Lecturer: We are going to count the vibrational levels, states and symmetry sublevels in each polyad of a tetrahedral molecule XY₄. There are three premises. First, the nuclei vibrate about a single equilibrium configuration, a regular tetrahedron of four identical Y nuclei with X at its centre, in a non-degenerate electronic state. The point group is Td, and we count vibrational states without rotation or nuclear spin. Second, the state space is spanned by the harmonic-oscillator states of the 3·5 − 6 = 9 normal coordinates, all of positive frequency. Third, the vibrational Hamiltonian H is a Hermitian operator on that space which commutes with the operations of Td and with a polyad number P that I shall define.

Student: Before you define it: you have nine coordinates, yet the levels are labelled by four quantum numbers. Why four?

Lecturer: That follows from the group. Take Cartesian axes ξ, η, ζ and put the Y nuclei along (1, 1, 1), (1, −1, −1), (−1, 1, −1) and (−1, −1, 1). The 24 operations fall into five classes. Here is the size of each class, with the image of (ξ, η, ζ) under one of its members:

I, 1 operation: (ξ, η, ζ)
C₃, 8 operations: (η, ζ, ξ)
C₂, 3 operations: (−ξ, −η, ζ)
S₄, 6 operations: (η, −ξ, −ζ)
σd, 6 operations: (η, ξ, ζ)

I shall list characters in that order. The irreducible representations, or species, Γ have the characters χ(Γ; g):

A₁: (1, 1, 1, 1, 1)
A₂: (1, 1, 1, −1, −1)
E: (2, −1, 2, 0, 0)
F₁: (3, 0, −1, 1, −1)
F₂: (3, 0, −1, −1, 1)

The first entry is the dimension d(Γ). A polar vector belongs to F₂ and an axial vector to F₁. These characters are real, so by the orthogonality theorem for finite groups a representation with traces T(g) contains Γ with the multiplicity

n(Γ) = (1/24) Σ χ(Γ; g) T(g),   (1)

where the sum runs over all 24 operations g.

Apply this to the 15 Cartesian displacements. A nucleus that is moved to another site contributes nothing to the trace, and one that stays contributes the trace of a polar vector. The numbers of nuclei that stay are (5, 2, 1, 1, 3), so the traces are (15, 0, −1, −1, 3). Subtracting the translations, F₂, and the rotations, F₁, leaves (9, 0, 1, −1, 3), and equation (1) reduces this to A₁ + E + 2F₂. These are the four modes: ν₁ of species A₁, ν₂ of species E, and ν₃ and ν₄ of species F₂.

Student: Symmetry cannot tell two copies of F₂ apart. Which one is ν₃?

Lecturer: We choose the two copies that diagonalise the mass-weighted force-constant matrix and call the one of higher frequency ν₃. We shall call ν₁ and ν₃ the stretches and ν₂ and ν₄ the bends. Let vₖ be the total number of quanta in mode k and ωₖ its harmonic wavenumber. The harmonic energy above the ground state, expressed as a wavenumber, is

G₀ = ω₁v₁ + ω₂v₂ + ω₃v₃ + ω₄v₄.

The polyad number is defined as

P = 2(v₁ + v₃) + v₂ + v₄,   (2)

and polyad P is the space spanned by the oscillator states with that value. If ω₁ = ω₃ = 2ω and ω₂ = ω₄ = ω, then G₀ = ωP, and a polyad is one degenerate eigenspace of the harmonic Hamiltonian.

Student: Nothing in your premises forces those ratios. And an anharmonic potential can contain terms that change P.

Lecturer: The ratios explain the choice of weights, but we shall not use them. Definition (2) fixes a subspace whatever the wavenumbers are. Each operation of Td mixes coordinates within one mode, so it preserves every vₖ and maps each polyad onto itself. The counts are properties of these subspaces and need the first two premises. By the third premise, H maps each polyad into itself, so each polyad has an orthonormal basis of eigenstates of H. That premise admits a term that destroys one stretching quantum and creates two bending quanta, since that leaves P unchanged, and it excludes terms that change P.

Student: Then tell me what is being counted. Level, state and sublevel sound like three words for one thing.

Lecturer: A level is a set of four numbers (v₁, v₂, v₃, v₄), together with the oscillator states that carry them. A state is one member of an orthonormal basis. A sublevel is one irreducible representation in the decomposition of the polyad under Td, counted once whatever its dimension. I write L(P), N(P) and S(P) for the three counts. If species Γ occurs n(Γ; P) times in polyad P, then

N(P) = Σ d(Γ) n(Γ; P) and S(P) = Σ n(Γ; P),

with sums over the five species.

Student: Why should a spectroscopist care about S? It looks like bookkeeping.

Lecturer: Choose bases so that all copies of Γ are represented by the same matrices. By Schur's lemma, an operator that commutes with the group has no matrix elements between different species, and between two copies of one species it is a multiple of the unit matrix. Within polyad P, therefore, H reduces to one Hermitian matrix of size n(Γ; P) for each species, repeated d(Γ) times. It has at most S(P) distinct eigenvalues there. Conversely, any choice of these Hermitian matrices defines an operator that satisfies the third premise, and we can choose them diagonal with all entries different. So S(P) is the largest number of distinct energies that the premises allow in the polyad.

Student: Good. Start with the levels. I could just list the solutions of equation (2).

Lecturer: A generating function lists them for all P at once. Give each level the weight x^P, with |x| < 1 so that the series converge absolutely. The four quantum numbers run independently from 0 to infinity, and the weight is a product of one factor for each. A stretch contributes 1 + x² + x⁴ + … = 1/(1 − x²), and a bend contributes 1 + x + x² + … = 1/(1 − x). Hence

Σ L(P) x^P = 1/[(1 − x)²(1 − x²)²].   (3)

To extract the coefficient, put s = v₁ + v₃, which runs from 0 to m, the integer part of P/2. There are s + 1 ways to share s quanta between the stretches, and P − 2s + 1 ways to share the remaining P − 2s between the bends. Thus L(P) is the sum of (s + 1)(P − 2s + 1) over s. Using Σ (s + 1) = (m + 1)(m + 2)/2 and Σ s(s + 1) = m(m + 1)(m + 2)/3, we get

L(P) = (m + 1)(m + 2)(3P + 3 − 4m)/6.   (4)

The ground state has L(0) = 1. For P = 1 to 5 the values are 2, 5, 8, 14 and 20. We name these polyads after their level counts: dyad, pentad, octad, tetradecad and icosad.

Student: But you gave a quantum of the triply degenerate ν₄ the same single entry as a quantum of ν₁.

Lecturer: Because I was counting levels. For states, give each of the nine oscillators its own geometric series. A mode of dimension d then contributes 1/(1 − t)ᵈ, where t = x² for a stretch and t = x for a bend. By the binomial series, the coefficient of t^v is the binomial coefficient C(v + d − 1, d − 1). A level therefore contains

(v₂ + 1) · (v₃ + 1)(v₃ + 2)/2 · (v₄ + 1)(v₄ + 2)/2

states. There are 2 + 3 = 5 bending oscillators and 1 + 3 = 4 stretching oscillators, so

Σ N(P) x^P = 1/[(1 − x)⁵(1 − x²)⁴].   (5)

Multiplying the two binomial series gives

N(P) = Σ C(s + 3, 3) C(P − 2s + 4, 4),   (6)

again with s from 0 to m. For P = 1 to 5 this is 5, 19, 55, 140 and 316.

Student: For the sublevels I would multiply representations. Two quanta of ν₄ give F₂ ⊗ F₂, and I reduce that.

Lecturer: Your product has dimension 9, whereas the level with v₄ = 2 has 6 states. Creation operators commute, so a quantum along ξ and one along η make the same state in either order. We need the traces of the group operations on the oscillator states themselves.

Fix an operation g. Coordinates and momenta transform alike, so g acts on the creation operators of mode k through the same real orthogonal matrix Dₖ(g) as on the coordinates of that mode. It leaves the ground state unchanged, because that wavefunction is a product of Gaussians, each depending on the sum of the squared coordinates of one mode. An orthogonal matrix can be diagonalised by a unitary transformation. Within each mode we can therefore form combinations of creation operators that g simply multiplies by eigenvalues λⱼ, and since the transformation is unitary they obey the usual commutation rules.

Now put rⱼ quanta into each of these nine new oscillators. The resulting state is an eigenvector of g, and its eigenvalue is the product of the factors λⱼ^rⱼ. Its polyad number is Σ pⱼrⱼ, with pⱼ = 2 for a stretch and pⱼ = 1 for a bend. The trace T(P; g) on polyad P is the sum of these eigenvalues over the states of that polyad. Multiply by x^P and sum over P. Each rⱼ then runs freely and gives a geometric series:

M(g; x) = Σ T(P; g) x^P = Π 1/(1 − λⱼ x^pⱼ).

The product of 1 − λⱼt over the eigenvalues of one mode is the determinant of 1 − tDₖ(g). It depends on the species of the mode, so I call it Δ(Γ; g; t). Then

M(g; x) = 1/[Δ(A₁; g; x²) Δ(E; g; x) Δ(F₂; g; x²) Δ(F₂; g; x)].   (7)

Student: I object. The operations do not all commute, so you cannot diagonalise them together. You have used a different basis for each g.

Lecturer: I have, and it is allowed because a trace does not depend on the basis. Each change of basis stays within a mode, so it preserves the vₖ and the polyads. Equation (1) asks for traces and nothing else. Applying it to each power of x gives

Σ n(Γ; P) x^P = (1/24) Σ χ(Γ; g) M(g; x),   (8)

with the left sum over P and the right sum over g. This is Molien's formula, here with two different weights for the quanta.

Student: You still need the eigenvalues, and you have not written down any matrices for E.

Lecturer: The characters fix them. Let ε = exp(2πi/3). In E, the eigenvalues of C₃ are cube roots of unity with sum −1, so they are ε and ε². Those of I and C₂ have modulus 1 and sum 2, so both are 1. The squares of S₄ and σd are C₂ and I, which both act as the unit matrix in E. Their eigenvalues are thus ±1, and the zero trace requires one of each sign.

For F₂ we use the coordinate transformations I listed. The eigenvalues are (1, 1, 1) for I, (1, ε, ε²) for C₃, (1, −1, −1) for C₂, (−1, i, −i) for S₄ and (1, 1, −1) for σd. For A₁ the determinant is 1 − t in every class. The other two determinants are, first for E and then for F₂:

I: (1 − t)² and (1 − t)³
C₃: 1 + t + t² and 1 − t³
C₂: (1 − t)² and (1 − t)(1 + t)²
S₄: 1 − t² and (1 + t)(1 + t²)
σd: 1 − t² and (1 − t)²(1 + t)

Insert them into equation (7). For C₃ the denominator is (1 − x²)(1 + x + x²)(1 − x⁶)(1 − x³), and (1 − x²)(1 + x + x²) equals (1 + x)(1 − x³). In the other classes we collect factors with (1 − t)(1 + t) = 1 − t². The five functions are

M(I; x) = 1/[(1 − x)⁵(1 − x²)⁴]
M(C₃; x) = 1/[(1 + x)(1 − x³)²(1 − x⁶)]
M(C₂; x) = 1/[(1 − x)(1 − x²)²(1 − x⁴)²]
M(S₄; x) = 1/[(1 + x)(1 − x⁴)(1 − x⁸)]
M(σd; x) = 1/[(1 − x)(1 − x²)⁴(1 − x⁴)]

The first reproduces equation (5), as it must, since the trace of the identity is the number of states.

Student: So I expand five functions, project five times and add the results?

Lecturer: For the total you can add first. Summing equation (8) over Γ replaces χ(Γ; g) by the sum of the five characters, which is (10, 1, 2, 0, 0). Multiplication by the class sizes gives the weights (10, 8, 6, 0, 0). Dividing by 24,

Σ S(P) x^P = [5 M(I; x) + 4 M(C₃; x) + 3 M(C₂; x)]/12,   (9)

or, coefficient by coefficient,

S(P) = [5 N(P) + 4 T(P; C₃) + 3 T(P; C₂)]/12.   (10)

Student: That is suspicious. S₄ and σd have dropped out, and they are half the group.

Lecturer: They decide how the sublevels are shared between A₁ and A₂, and between F₁ and F₂. Within each pair the characters agree on I, C₃ and C₂ and are opposite on S₄ and σd. Those two classes cancel in the sum and survive in the difference. From equation (1),

n(A₁; P) − n(A₂; P) = [T(P; σd) + T(P; S₄)]/2,
n(F₂; P) − n(F₁; P) = [T(P; σd) − T(P; S₄)]/2.

For E both characters vanish, so its multiplicity does not involve them at all.

Student: Then let me see the traces. I want to be able to do the expansion by hand.

Lecturer: In each of the last four functions, set aside the factor 1/(1 + x) or 1/(1 − x). Through order x⁵, the binomial series turn what remains into

C₃: 1 + 2x³
C₂: 1 + 2x² + 5x⁴
S₄: 1 + x⁴
σd: 1 + 4x² + 11x⁴

Call these coefficients b(P). Division by 1 − x gives the recursion T(P) = b(P) + T(P − 1), and division by 1 + x gives T(P) = b(P) − T(P − 1), both starting from T(0) = 1. For P = 1 to 5 the traces are

I: 5, 19, 55, 140, 316
C₃: -1, 1, 1, -1, 1
C₂: 1, 3, 3, 8, 8
S₄: -1, 1, -1, 2, -2
σd: 1, 5, 5, 16, 16

For the icosad, equation (10) reads

S(5) = (5 × 316 + 4 × 1 + 3 × 8)/12 = 134.

The five polyads from dyad to icosad have 2, 9, 24, 60 and 134 sublevels. Putting the same traces into equation (1) gives the multiplicities, in the order A₁, A₂, E, F₁, F₂:

P = 1: 0, 0, 1, 0, 1
P = 2: 3, 0, 2, 1, 3
P = 3: 4, 2, 5, 5, 8
P = 4: 11, 2, 14, 13, 20
P = 5: 18, 11, 28, 34, 43

Each row adds up to S(P). Weighted with the dimensions 1, 1, 2, 3, 3, it adds up to N(P).

Student: Couldn't I have estimated S by dividing N by the average dimension of the five species, which is 2?

Lecturer: That supposes the species occur equally often, and the rows show that they do not. Equation (10) gives the correct limiting ratio. In a partial-fraction expansion, a pole of order k at a root of unity contributes to the coefficient of x^P a polynomial of degree k − 1 in P times a phase factor. M(I; x) has a pole of order 9 at x = 1 and one of order 4 at x = −1, so N(P) grows as P⁸. The highest pole orders of M(C₃; x) and M(C₂; x) are 3 and 5, so those traces grow no faster than P² and P⁴. Hence S(P)/N(P) tends to 5/12 as P goes to infinity. That limit is 0.417, and at P = 5 the ratio is 0.424.

How soon does the limiting ratio become a good estimate? The plot shows the numbers of states, sublevels and levels from dyad to icosad on a logarithmic scale, with a smooth line drawn through the values of 5N(P)/12 at integer P. The sublevels lie close to that line from the start, while the levels fall ever further behind: the estimate is short of S(P) by 12% for the pentad and by only 1.7% for the icosad.

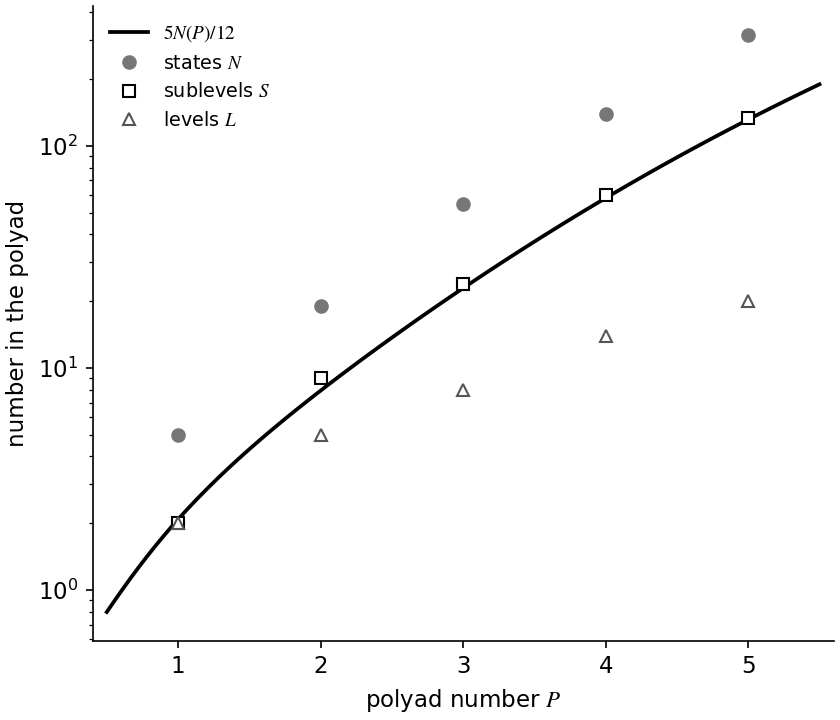

Student: Does every sublevel give an infrared band from the ground state?

Lecturer: No. The electric dipole moment, taken about the centre of mass, is a polar vector and belongs to F₂. Its components acting on the A₁ ground state produce states of species F₂, which are orthogonal to all states of other species. The vibrational transition moment therefore vanishes unless the upper sublevel is F₂, and n(F₂; P) is the number of sublevels in the polyad for which symmetry allows it.

Student: I would still like to watch a polyad split into the number of energies you predict.

Lecturer: Take the pentad of a model of NH₄⁺ that obeys our three premises. Its assumed harmonic wavenumbers are ω₁ = 3200 cm⁻¹, ω₂ = 1700 cm⁻¹, ω₃ = 3300 cm⁻¹ and ω₄ = 1450 cm⁻¹. The energies that follow belong to this model.

First reduce the five levels separately. The traces for two quanta in one mode are the coefficients of t² in 1/Δ. For one quantum in each of two different modes they are the products of the two characters. With equation (1) we find

ν₁: traces (1, 1, 1, 1, 1), species A₁, G₀ = 3200 cm⁻¹
ν₃: traces (3, 0, −1, −1, 1), species F₂, G₀ = 3300 cm⁻¹
2ν₂: traces (3, 0, 3, 1, 1), species A₁ + E, G₀ = 3400 cm⁻¹
ν₂ + ν₄: traces (6, 0, −2, 0, 0), species F₁ + F₂, G₀ = 3150 cm⁻¹
2ν₄: traces (6, 0, 2, 0, 2), species A₁ + E + F₂, G₀ = 2900 cm⁻¹

Together they make 3A₁ + 2E + F₁ + 3F₂, in agreement with the row P = 2.

Now add a coupling that exchanges one stretching quantum for two bending quanta. Let it connect ν₁ to the A₁ sublevels of 2ν₂ and 2ν₄, and ν₃ to the F₂ sublevels of ν₂ + ν₄ and 2ν₄. Give all four matrix elements the assumed value w = 50 cm⁻¹, and set all other off-diagonal elements to zero. This joins copies of the same species within one polyad, so it satisfies the third premise.

Student: Then the E and F₁ sublevels have nothing to couple to, and they stay at their harmonic positions.

Lecturer: Yes. The A₁ and F₂ blocks are both 3 × 3 matrices with rows (a, w, w), (w, b, 0) and (w, 0, c). For A₁ the diagonal entries are a = ω₁, b = 2ω₂ and c = 2ω₄. For F₂ they are a = ω₃, b = ω₂ + ω₄ and c = 2ω₄. Expanding the determinant, the eigenvalues G solve

(a − G)(b − G)(c − G) − w²(b + c − 2G) = 0.

The three roots for each block, together with the uncoupled sublevels, are in ascending order:

2891.8 cm⁻¹: A₁, 1 state
2893.7 cm⁻¹: F₂, 3 states
2900.0 cm⁻¹: E, 2 states
3135.7 cm⁻¹: F₂, 3 states
3150.0 cm⁻¹: F₁, 3 states
3196.2 cm⁻¹: A₁, 1 state
3320.6 cm⁻¹: F₂, 3 states
3400.0 cm⁻¹: E, 2 states
3412.1 cm⁻¹: A₁, 1 state

The 5 harmonic levels of the model have split into 9 distinct energies holding 19 states. This reaches the bound S(2), so no further term that obeys the premises can raise the number of energies. Symmetry allows a vibrational dipole transition from the ground state to the three F₂ sublevels, at 2893.7, 3135.7 and 3320.6 cm⁻¹.